\textbf{Student:} You claim that silicon, SiC and silica coexist under SiO and CO at one temperature once the pressure is chosen. But a charge for vacuum purification contains impure silicon. Where did you use purity?

\textbf{Lecturer:} Take the premises first. The charge is in equilibrium with an ideal gas consisting of SiO and CO at total pressure $P$. SiC and SiO$_2$ are pure solids, and the chemical potentials of condensed phases are taken as independent of pressure. The standard states are the pure solids and the ideal gases at $p^\circ=$ 1 bar. With $a$ the activity of silicon, the law of mass action gives
\begin{equation}
\mathrm{Si+SiO_2=2\,SiO},\qquad K_1=\frac{(p_{\mathrm{SiO}}/p^\circ)^2}{a},
\label{eq:one}
\end{equation}
\begin{equation}
\mathrm{SiO+SiC=2\,Si+CO},\qquad K_2=\frac{a^2\,p_{\mathrm{CO}}}{p_{\mathrm{SiO}}}.
\label{eq:two}
\end{equation}
Solve for the two partial pressures and add them:
\begin{equation}
\frac{P}{p^\circ}=K_1^{1/2}\left(a^{1/2}+K_2\,a^{-3/2}\right).
\label{eq:full}
\end{equation}
Purity enters when we set $a=1$, which gives
\begin{equation}
\frac{P}{p^\circ}=K_1^{1/2}(1+K_2).
\label{eq:pure}
\end{equation}

\textbf{Student:} Why should that have no second solution for the temperature?

\textbf{Lecturer:} We take constant standard reaction enthalpies and entropies, so that
\begin{equation}
\ln K_i=\frac{\Delta S_i}{R}-\frac{\Delta H_i}{RT},
\end{equation}
with $R$ the gas constant and both $\Delta H_i$ positive. The right side of \eqref{eq:pure} then rises monotonically with $T$, and its solution $T_0$ is unique.

\textbf{Student:} Now drop purity. Diluted silicon gives less SiO, so surely I must heat the charge further to keep the pressure.

\textbf{Lecturer:} You have forgotten the CO term in \eqref{eq:full}, which grows as $a$ falls. Let the silicon be an ideal solid solution with equilibrium mole fraction $x$ of one solute, which is nonvolatile and enters neither SiC nor silica. Then $a=1-x$. Define $y=K_2/(1+K_2)$ at $T_0$, the mole fraction of CO in the gas over the pure charge. At $a=1$ and $T=T_0$, differentiating \eqref{eq:full} gives
\begin{equation}
\frac{\partial\ln P}{\partial\ln a}=\frac{1-y}{2}-\frac{3y}{2}=\frac{1-4y}{2},
\qquad
\frac{\partial\ln P}{\partial T}=\frac{\Delta H_1+2y\,\Delta H_2}{2RT_0^2}.
\end{equation}
At fixed pressure the two changes must cancel. To first order in $x$ we have $\ln a=-x$, so the temperature shifts by
\begin{equation}
\delta T=\frac{RT_0^2\,(1-4y)}{\Delta H_1+2y\,\Delta H_2}\,x.
\label{eq:shift}
\end{equation}
Your sign is right for $y<1/4$ and wrong for $y>1/4$.

\textbf{Student:} I distrust that quarter. What is special about it?

\textbf{Lecturer:} Make one mole of the equilibrium gas by adding half of reaction \eqref{eq:one} to $y$ times reaction \eqref{eq:two}:
\begin{equation}
\tfrac{1-4y}{2}\,\mathrm{Si}+\tfrac12\,\mathrm{SiO_2}+y\,\mathrm{SiC}=(1-y)\,\mathrm{SiO}+y\,\mathrm{CO}.
\end{equation}
Below a quarter, silicon is consumed, and diluting it hinders gas formation. Above a quarter it is produced, and diluting it helps. At a quarter it drops out of the balance, and the first correction vanishes.

\textbf{Student:} Then how large is the shift at 0.001 bar?

\textbf{Lecturer:} Take a model charge with assumed round parameters: $\Delta H_1=$ 680 kJ/mol, $\Delta S_1=$ 330 J/(mol K), $\Delta H_2=$ 70 kJ/mol, $\Delta S_2=$ 15 J/(mol K) and $x=$ 0.02. All the results that follow belong to this model. Equation \eqref{eq:pure} gives $T_0=$ 1527 K, where $K_2=$ 0.0245 and $y=$ 0.0239. That is below a quarter, and \eqref{eq:shift} gives a rise of 0.513 K. Solving \eqref{eq:full} numerically, without expanding, gives 0.517 K.

\textbf{Student:} That is 0.034\% of the temperature. Does the gas change as little?

\textbf{Lecturer:} No. By \eqref{eq:two} the ratio $r=p_{\mathrm{CO}}/p_{\mathrm{SiO}}$ equals $K_2/a^2$, so to first order
\begin{equation}
\frac{\delta r}{r}=2x+\frac{\Delta H_2}{RT_0^2}\,\delta T.
\end{equation}
This is 4.2\%, more than a hundred times the relative change in temperature.

\textbf{Student:} You still treated the silicon as solid. The solute might melt it, and then $a=1-x$ would not follow.

\textbf{Lecturer:} So we check the phase. Assume a melting point $T_m=$ 1700 K and a constant enthalpy of fusion $\Delta H_m=$ 50 kJ/mol for the model silicon. Since $T_0<T_m$, the pure phase is solid. For the impure charge, let the liquid also be an ideal solution, and let $k$ be the equilibrium ratio of the solute's mole fraction in the solid to that in the liquid. Forming a small amount of liquid with solute fraction $z$ changes the Gibbs energy, per mole of liquid, by
\begin{equation}
\Delta g=RT\left[(1-z)\ln\frac{1-z}{A}+z\ln\frac{z}{B}\right],
\end{equation}
where
\begin{equation}
A=(1-x)\exp\left[-\frac{\Delta H_m}{R}\left(\frac1T-\frac1{T_m}\right)\right],\qquad B=\frac{x}{k}.
\end{equation}
The minimum lies at $z=B/(A+B)$ and equals $-RT\ln(A+B)$. No liquid of any composition can form if $A+B<1$.

\textbf{Student:} And does the charge pass?

\textbf{Lecturer:} At $T_0+\delta T$, with an assumed $k=$ 0.2, we find $A+B=$ 0.758, so it does. The same inequality keeps the silicon solid for any $k$ above $x/(1-A)=$ 0.058. In that range the model's coexistence temperature lies 0.51 K above the value for pure silicon, to first order in $x$.

The shift obtained from \eqref{eq:full} passes through a maximum at $x=$ 0.72, where the mole fraction of CO in the gas reaches a quarter, while the first-order line \eqref{eq:shift} keeps rising. Both are plotted against $x$ at $P=$ 0.001 bar, with the silicon taken to be an ideal solid solution throughout. For $k=$ 0.2 liquid can form beyond $x\approx$ 0.075, where the two still nearly agree, so the rest of the plot applies only to a solute with $k$ large enough to keep $A+B<1$.

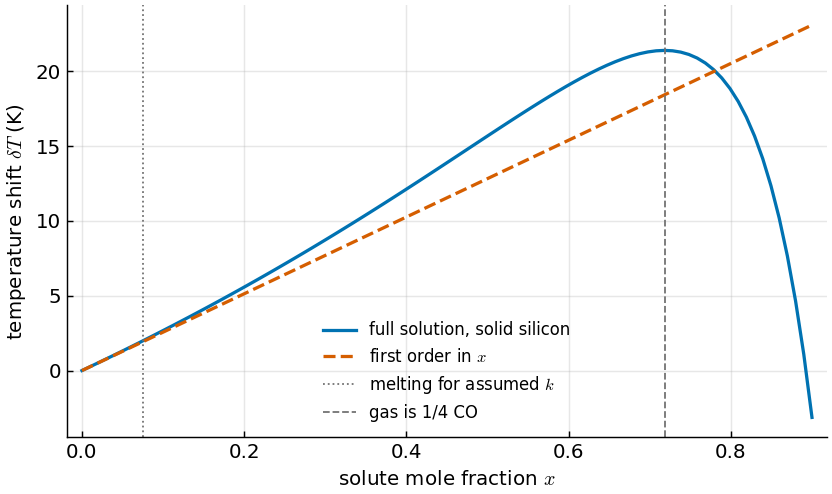

